# Estimating the correlation factor of a diffusing solute

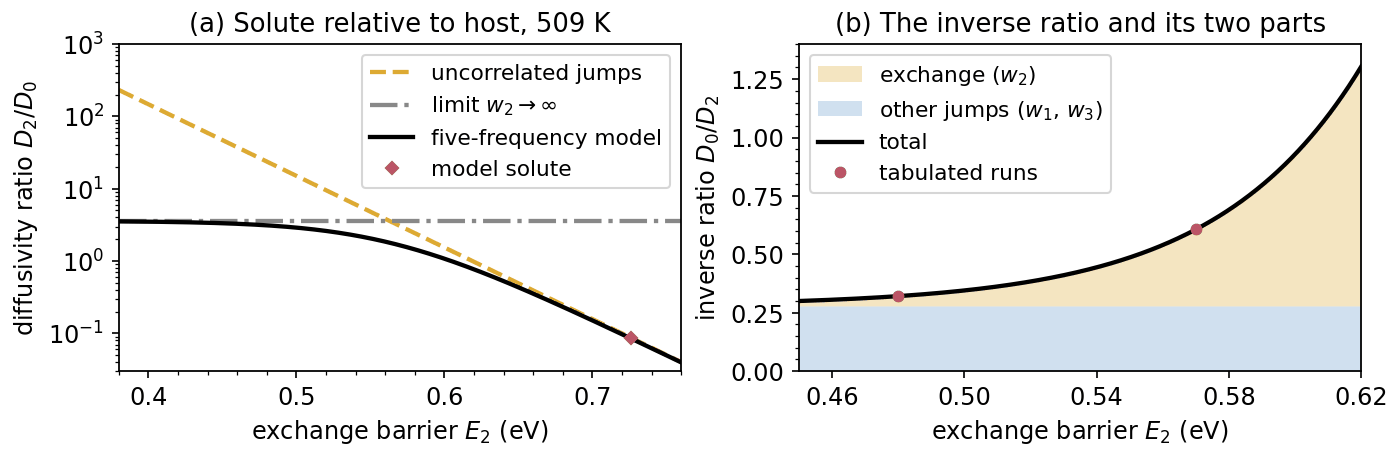

I want to get a number out of this slide that is on neither axis: the correlation factor of a solute atom, $f_2$. It is the solute's actual diffusivity divided by the one it would have if every jump forgot the jump before.

The setting is an fcc metal close to aluminium, at 509 K. A solute atom moves only by swapping places with a neighbouring vacancy. The barrier for that swap, $E_2$, runs along both horizontal axes, and all other barriers stay fixed. $D_2$ is the diffusivity of the solute, $D_0$ that of the host atoms. The curves come from a rate model with a handful of vacancy jumps, and the solute is a model one, not a particular element.

Why should a jump remember anything? After a swap, the vacancy sits exactly where the solute came from. If it swaps again at once, the solute is back where it started. Two jumps, no progress. To make progress likely, the vacancy has to go elsewhere: round to another site beside the solute, at rate $w_1$, or away from it, at rate $w_3$.

Start with the right panel. It shows the diffusivity ratio upside down, because in this form the two requirements simply add, like resistances in series. The yellow layer is the cost of the swap itself, at rate $w_2$. The blue layer is the cost of getting the vacancy out of the way. The blue layer is flat because $E_2$ has no say in those other jumps.

With memoryless jumps, only the yellow layer would be there. So the correlation factor is a ratio of heights:

$$f_2=\frac{\text{yellow thickness}}{\text{total height}}$$

Try it at the right-hand dot. Read the height of the dot, subtract the height of the blue layer, and divide by the height of the dot. You should get a little over one half.

Now the left-hand dot. The blue layer reaches about 0.28 and the dot sits at about 0.32, which leaves a yellow sliver of 0.04. Then $f_2\approx0.04/0.32$, roughly one eighth. The sliver is thin, so don't trust a second digit. But the meaning is clear: this solute needs about eight swaps to earn the mean-square displacement that one independent jump would give.

Over to the left panel, and the diamond near the lower right corner. That is the model solute with its own barrier, 0.726 eV. Here $f_2$ should be the height of the black curve divided by that of the dashed one, but the two have merged. All we can read that way is "close to one".

The grey line gets us further. It is the ceiling that $D_2/D_0$ approaches when swaps become infinitely fast, so its height is one over the height of the blue layer. The blue share of the total is therefore black divided by grey, and that share is exactly what $f_2$ lacks to reach one:

$$1-f_2=\frac{\text{black}}{\text{grey}}$$

Those two are far apart at the diamond, so the division is easy. Read the diamond's height on the logarithmic scale and multiply by 0.28, which is the same as dividing by the grey value. You get between two and three per cent. So $f_2$ is about 0.98, obtained from a wide gap when the narrow one was unreadable.

You can check the two rules against each other where the dashed and grey lines cross. There both rules must give the same distance down to the black curve, so $f_2$ and $1-f_2$ are equal. Each is one half, and the black curve passes a factor of two below the crossing.

If you compute barriers, or use other people's, here is why you might care. In this model $f_2$ is also the fraction of a small relative change in the swap rate that reaches the diffusivity. A number about the memory of a random walk tells you how strongly one step controls the overall rate.

Suppose a barrier is really 0.05 eV lower than you thought. At this temperature $k_BT$ is 0.044 eV, so the swap rate goes up by $e^{0.05/0.044}$, about a factor of three. At the diamond, nearly all of that arrives: the solute diffuses about three times faster.

At the left-hand dot, the same correction cuts the yellow sliver from 0.04 to about 0.013. The total falls from 0.32 to about 0.29, and the solute gains roughly a tenth. There, better knowledge of the swap barrier buys you little. The barriers worth refining are the ones behind the blue layer, for jumps in which the solute doesn't move at all.

Time and hardware: the run behind this took 0.01 s on one thread of Intel Xeon at 2.3 GHz. The machine was shared, so the time is rough.
